Dear colleague,

An ion that holds one f electron in an N-fold degenerate level, and that hybridises weakly with a band, acts on the band at low energy by exchanging the state of its own electron with that of a band electron. I derive for you this interaction, the Coqblin-Schrieffer model, from the degenerate Anderson model. I then derive the growth of its strength as the energy is lowered, and the Kondo temperature T_K that measures this growth. The numbers at the end are for a model of the cerium sextet in (La,Ce)Al₂ at high temperature.

I begin with the model and the conventions. The f level has N ≥ 2 states, labelled by m; for a multiplet of angular momentum j, N = 2j + 1. The operator f†_m creates an electron in state m, and n_f = Σ_m f†_m f_m counts the f electrons. Every pair of f electrons repels with the same energy U. The band has N channels that carry the same labels, namely the partial waves about the ion with the same j and m. I assume that the hybridisation conserves m and has one real value V for all channels and energies. Band states that do not couple to the ion are left out.

Each channel contains L orbitals, created by c†_km. Their energies ε_k are measured from the Fermi level and are spread uniformly from −D to D. The number of orbitals per unit energy in one channel is therefore Lρ, with ρ = 1/(2D). When you compare with other formulas, note that my ρ belongs to a single channel; the sum over channels is Nρ. The Anderson Hamiltonian is H = H₀ + H_V, with

H₀ = Σ_km ε_k c†_km c_km + ε_f n_f + (U/2) n_f (n_f − 1),   (1)

H_V = (V/√L) Σ_km (f†_m c_km + c†_km f_m).   (2)

Without hybridisation the configuration fⁿ has the energy nε_f + Un(n − 1)/2. Starting from f¹, it costs Δ₀ to move the f electron to the Fermi level, and Δ₂ to bring a second electron from the Fermi level into the ion, where

Δ₀ = −ε_f,   Δ₂ = ε_f + U.   (3)

I make three premises. First, Δ₀ and Δ₂ are both positive, so that Δ₀ = |ε_f|. Then U = Δ₀ + Δ₂ is positive, the energy ε_f + nU needed to add an electron to fⁿ rises with n, and f¹ is the lowest configuration. Second, the hybridisation is weak: NV² ≪ Δ₀² and NV² ≪ Δ₂². Third, the temperature T and the band width obey k_B T ≪ D ≪ Δ₀, Δ₂. The thermal weights of the other configurations are then exponentially small, and no single band electron or hole has the energy to change the charge of the ion. What remains of the ion is its label m, the local moment.

To describe this label I use the operators X_mm′ = |m⟩⟨m′|, which take the ion from state m′ to state m. Within the f¹ sector X_mm′ = f†_m f_m′. Being a product of two fermion operators, X_mm′ commutes with every band operator. Orthonormality and completeness of the N states give

X_mm′ X_μμ′ = δ_m′μ X_mμ′,   Σ_m X_mm = 1.   (4)

The first step is to remove H_V by a unitary transformation, that of Schrieffer and Wolff. Let a, b and i denote eigenstates of H₀, with energies E_a, E_b and E_i. For every pair of states connected by H_V define

⟨a|S|i⟩ = ⟨a|H_V|i⟩ / (E_a − E_i),

and let the other elements of S vanish. Each denominator has the form ±(ε_f + nU − ε_k), so its magnitude is at least the smaller of Δ₀ − D and Δ₂ − D, and none vanishes. The operator S is anti-Hermitian, which makes exp(S) unitary, and its definition gives [S, H₀] = −H_V. Expansion in powers of V yields

exp(S) H exp(−S) = H₀ + H_V + [S, H₀] + [S, H_V] + ½[S, [S, H₀]] + O(V³)
= H₀ + ½[S, H_V] + O(V³).

The term linear in V has cancelled. Terms of odd order change n_f by an odd number and have no elements within the f¹ sector. The part of ½[S, H_V] that leads from f¹ to f³ has to act twice to return. The terms that I now omit in the f¹ sector therefore begin at order V⁴. For two states a and b of that sector the second-order term H′ = ½[S, H_V] has the elements

⟨a|H′|b⟩ = ½ Σ_i ⟨a|H_V|i⟩⟨i|H_V|b⟩ [1/(E_a − E_i) + 1/(E_b − E_i)].   (5)

Since H_V changes n_f by one, the intermediate state i belongs to f⁰ or to f². I take the two paths in turn.

On the path through f⁰, the f electron first leaves its state m′ for the band orbital k′m′. A band electron km then enters the f state m. The intermediate state lies above the initial state by Δ₀ + ε_k′ and above the final state by Δ₀ + ε_k. The operators, with the first event on the right, are

f†_m c_km c†_k′m′ f_m′ = X_mm′ c_km c†_k′m′ = X_mm′ (δ_kk′ δ_mm′ − c†_k′m′ c_km).

In the first equality f_m′ has passed two fermion operators, with no change of sign. The second equality is the anticommutation rule of the band electrons. Its minus sign cancels the minus sign of the denominators in (5), and this path contributes

(1/L) Σ_kk′mm′ J₀(k,k′) X_mm′ c†_k′m′ c_km − (V²/L) Σ_k 1/(Δ₀ + ε_k),   (6)

J₀(k,k′) = (V²/2) [1/(Δ₀ + ε_k) + 1/(Δ₀ + ε_k′)].

In the last term of (6) I have used Σ_m X_mm = 1. That term is a constant, which lowers all N states of the ion equally.

On the path through f², the band electron km first enters the f state m, and an f electron then leaves the state m′ for the orbital k′m′. The intermediate state lies above the initial state by Δ₂ − ε_k and above the final state by Δ₂ − ε_k′. The operators are now

c†_k′m′ f_m′ f†_m c_km = (δ_mm′ − X_mm′) c†_k′m′ c_km.

This time the anticommutation rule has been applied to the f electrons. For m = m′ the bracket is 1 − X_mm, which expresses the Pauli principle: an electron cannot enter the state that is already occupied. With the negative denominators of (5), this path contributes

(1/L) Σ_kk′mm′ J₂(k,k′) (X_mm′ − δ_mm′) c†_k′m′ c_km,   (7)

J₂(k,k′) = (V²/2) [1/(Δ₂ − ε_k) + 1/(Δ₂ − ε_k′)].

The two paths thus give the same exchange operator with the same sign. The path through f² gives in addition a scattering term that does not depend on the state of the ion.

By the third premise I replace the couplings with their values at the Fermi level,

J₀ = V²/Δ₀,   J₂ = V²/Δ₂.   (8)

Because |ε_k| ≤ D, this changes J₀(k,k′) by at most the fraction D/(Δ₀ − D) of J₀, and J₂(k,k′) by at most the fraction D/(Δ₂ − D) of J₂. The constant in (6) becomes −J₀. Adding (6) and (7) to the band energy, and measuring energy from ε_f − J₀, I obtain

H_eff = Σ_km ε_k c†_km c_km + (J/L) Σ_kk′mm′ X_mm′ c†_k′m′ c_km − (J₂/L) Σ_kk′m c†_k′m c_km,   (9)

J = J₀ + J₂ = V² [1/|ε_f| + 1/(ε_f + U)].   (10)

The second term of (9) is the Coqblin-Schrieffer interaction. A band electron arrives with label m and leaves with label m′, while the ion goes from m′ to m. Every change of label has the same amplitude, however far apart m and m′ are. The third term is potential scattering. It vanishes for U → ∞, where J reduces to V²/|ε_f|.

You can read the sign of J as follows. The operator c_m = (1/√L) Σ_k c_km annihilates an electron in the normalised band orbital to which the ion couples. In terms of it the interaction in (9) is JP − J₂n_c, with

P = Σ_mm′ X_mm′ c†_m′ c_m,   n_c = Σ_m c†_m c_m.

When n_c = 1, P swaps the labels of the two electrons, and its eigenvalue is +1 for symmetric and −1 for antisymmetric combinations of labels. Since J is positive, the antisymmetric combinations lie lower by 2J. For N = 2 they are the spin singlet, so the coupling is antiferromagnetic.

The elimination did not use the shape of the band. I can therefore test (9) on a band shrunk to one orbital per channel at the Fermi level, where the Anderson model reduces to a small matrix. Put A = Σ_m f†_m c_m, so that H_V = V(A + A†). The anticommutation rules give [A, A†] = n_f − n_c. Hence A is the raising operator of an angular momentum whose z component is (n_f − n_c)/2. The state with all N band orbitals filled and the f level empty has z component −N/2 and is annihilated by A†, so it is the lowest member of a multiplet of angular momentum N/2. Repeated action of A generates normalised states |n⟩ with n_f = n = 0, 1, …, N. In this basis H is tridiagonal, with

⟨n|H|n⟩ = nε_f + Un(n − 1)/2,   ⟨n+1|H|n⟩ = V √[(n + 1)(N − n)].   (11)

Second-order perturbation theory on this matrix shifts the state |1⟩ by

δE = −NV²/Δ₀ − 2(N − 1)V²/Δ₂.   (12)

Now compute the same shift from (9). The state |1⟩ has one f electron and N − 1 band electrons, and it is antisymmetric in all N labels. The operator P swaps the f label with each of the N − 1 band labels, and each swap gives −1. With the constant −J₀ restored, the shift is

−(N − 1)J − (N − 1)J₂ − J₀ = −NJ₀ − 2(N − 1)J₂.

This equals (12). The agreement checks the sign of the exchange, the value of J and the potential term.

For the next step I separate the part of the interaction that survives an average over the states of the ion. The average of X_mm′ over the N states is δ_mm′/N. I therefore write the interaction in (9) as (1/L) Σ_kk′mm′ G_m′m c†_k′m′ c_km, where

G_m′m = J (X_mm′ − δ_mm′/N) + K δ_mm′,   K = J/N − J₂.   (13)

Each G_m′m is an operator on the ion. The part proportional to J averages to zero, and K is the mean potential. My fourth premise is weak coupling: NρJ ≪ 1 and ρ|K| ≪ 1.

I now narrow the band in small steps and adjust the couplings so that the scattering of electrons near the Fermi level is unchanged. Let Λ be the current half width, which starts at D, and let J_Λ and K_Λ be the couplings that stand in (13) at that width. One step removes two shells of thickness δΛ > 0, one at the top of the band and one at the bottom. Each shell holds LρδΛ orbitals per channel; the density ρ and the normalisation L stay fixed.

I take k_B T and the energies of the scattered electrons to be small compared with Λ. The upper shell is then empty, the lower shell is full, and an intermediate state with one electron in the upper shell or one hole in the lower shell costs the energy Λ. I apply (5) with H_V replaced by the part of the interaction that creates or removes such an excitation, so that both denominators equal −Λ. I keep terms of second order in the couplings and of first order in δΛ. This defines the one-loop approximation, and it contains two processes.

In the first process the incoming electron km is scattered into an orbital qμ of the upper shell, and from there to k′m′. The operators are

G_m′μ G_μm c†_k′m′ c_qμ c†_qμ c_km.

In the empty shell c_qμ c†_qμ = 1. The two vertices supply 1/L², the sum over q supplies LρδΛ, and one factor 1/L is kept in front of the interaction. The process therefore changes G_m′m by

−(ρδΛ/Λ) Σ_μ G_m′μ G_μm.   (14)

In the second process an electron qμ of the lower shell is first lifted to k′m′, and the incoming electron km then fills the hole. The vertices act in the opposite order:

G_μm G_m′μ c†_qμ c_km c†_k′m′ c_qμ.

In the full shell c†_qμ c_qμ = 1, which leaves c_km c†_k′m′ = δ_kk′ δ_mm′ − c†_k′m′ c_km. The minus sign reverses the sign of the contribution, and G_m′m changes by

+(ρδΛ/Λ) Σ_μ G_μm G_m′μ.   (15)

The term with the Kronecker deltas is proportional to Σ_mμ G_μm G_mμ, which by (4) equals (N − 1/N)J_Λ² + NK_Λ². The first-order energy of the filled shell is proportional to Σ_m G_mm = NK_Λ. Both are multiples of the unit operator, so they shift all states equally, and I drop them.

The sum of (14) and (15) is a commutator:

δG_m′m = −(ρδΛ/Λ) Σ_μ [G_m′μ, G_μm].

The multiples of the unit operator in (13) drop out of it, so K_Λ has no effect at this order. The two remaining products follow from (4):

Σ_μ X_μm′ X_mμ = δ_mm′,   Σ_μ X_mμ X_μm′ = N X_mm′.

The second product belongs to the hole process. There the ion passes from m′ to m through an intermediate label μ that can take any of N values, and this is the origin of the factor N. Inserting both products gives

δG_m′m = N ρ J_Λ² (δΛ/Λ) (X_mm′ − δ_mm′/N).   (16)

This has the form of the exchange part of (13). The interaction thus keeps its form, K_Λ stays equal to K, and J_Λ grows by NρJ_Λ² δΛ/Λ. The step lowers the width, so that d ln Λ = −δΛ/Λ. For the dimensionless coupling g = ρJ_Λ the scaling equation is

dg/d ln Λ = −N g².   (17)

It can be written as d(1/g)/d ln Λ = N. With the starting value g = ρJ at Λ = D, integration gives

1/g = 1/(ρJ) − N ln(D/Λ).   (18)

The coupling grows as the band is narrowed. By (18) the combination Λ exp[−1/(Ng)] has the same value at every step, and I define the Kondo temperature by that value:

k_B T_K = D exp[−1/(NρJ)].   (19)

Equation (18) then becomes Ng = 1/ln(Λ/k_B T_K). The solution has a pole at Λ = k_B T_K, but I derived it for Ng ≪ 1, so its range is ln(Λ/k_B T_K) ≫ 1. The temperature T_K marks the scale at which the weak-coupling premise is lost. At fixed ρJ, its exponent is inversely proportional to the degeneracy.

The order that I have kept fixes the exponent in (19), while the prefactor D belongs to the one-loop definition. To see this, add a term bg³ with some constant b to the right side of (17). The quantity ln Λ − 1/(Ng) then acquires a derivative bg/N with respect to ln Λ. Adding (b/N²) ln g to it cancels this derivative and leaves b²g²/N². Such a term would thus multiply (19) by (ρJ)^(b/N²) and leave the exponential as it is.

At temperature T the shells cease to be empty and full when Λ comes down to k_B T. By convention I stop the elimination at Λ = k_B T, where

N g(T) = 1/ln(T/T_K).   (20)

Stopping at twice that width would add ln 2 to the logarithm. This is a relative change of Ng ln 2, which is small under the weak-coupling premise. By Fermi's golden rule, the rate of collisions that change the label of a band electron is proportional to the square of the matrix element J_Λ/L, and hence to g(T)². Within the range of (20), you should therefore find that this rate rises on cooling as 1/ln²(T/T_K).

For the numerical illustration I model one cerium ion in (La,Ce)Al₂ as a single f electron in a j = 5/2 sextet, so that N = 6. I leave the j = 7/2 states out of the model. By high temperature I mean the assumption that any crystal-field splitting of the sextet is small compared with k_B T, so that the six states count as degenerate at every width from D down to k_B T. I take T = 300 K and assume the round parameters ε_f = −2 eV, U = 6 eV, V = 0.1 eV and D = 0.2 eV. The results below are those of this model and are not measured properties of the alloy.

The charge excitation energies are Δ₀ = 2 eV and Δ₂ = 4 eV, and the density per channel is ρ = 2.50 per eV. With the smaller of the two excitation energies, the ratios that the second and third premises require to be small are NV²/Δ₀² = 0.0150, D/Δ₀ = 0.100 and k_B T/D = 0.129.

Equations (8), (10) and (13) give

J₀ = 5 meV,   J₂ = 2.50 meV,   J = 7.50 meV,   K = −1.25 meV.

For the band shrunk to one orbital per channel, the second-order result (12) lowers the state |1⟩ by 55 meV. Numerical diagonalisation of the 7 × 7 matrix (11) lowers it by 53.9 meV. In that limit the orders beyond V² therefore amount to 1.9 percent of the second-order shift.

For the band of half width D, the ratios of the fourth premise are NρJ = 0.1125 and ρ|K| = 0.0031. The exponent in (19) is −8.89, and

T_K = 0.320 K.

Keeping the path through f⁰ alone, with J₀ in place of J, would give 0.00376 K. The path through f² supplies 33 percent of J, and through the exponential it raises T_K by a factor of 85. Since I assumed degeneracy on the scale k_B T and above, this T_K serves as the parameter of the high-temperature logarithm in (20).

At 300 K that logarithm is ln(T/T_K) = 6.84, so that Ng(T) = 0.146. The exchange coupling of the sextet is then 1.30 times its starting value J, and the rate of label-changing collisions is 1.69 times the golden-rule rate computed with J.

The coupling Ng of (18) is plotted against the half width Λ for N = 6 and D = 0.2 eV, starting once from J and once from J₀ alone. With both paths it rises slowly from 0.1125 at Λ = D to 0.146 at Λ = k_B T, where I stop the elimination for T = 300 K. At smaller widths, which apply to lower temperatures only if the sextet stays degenerate, you see it steepen and leave the weak-coupling range as Λ approaches k_B T_K = 0.0276 meV, while the coupling that starts from J₀ is still small.

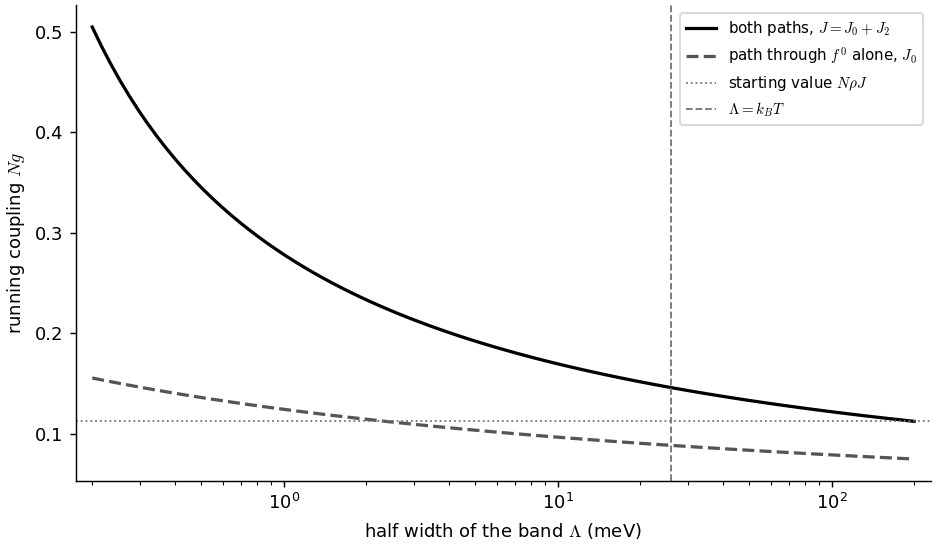

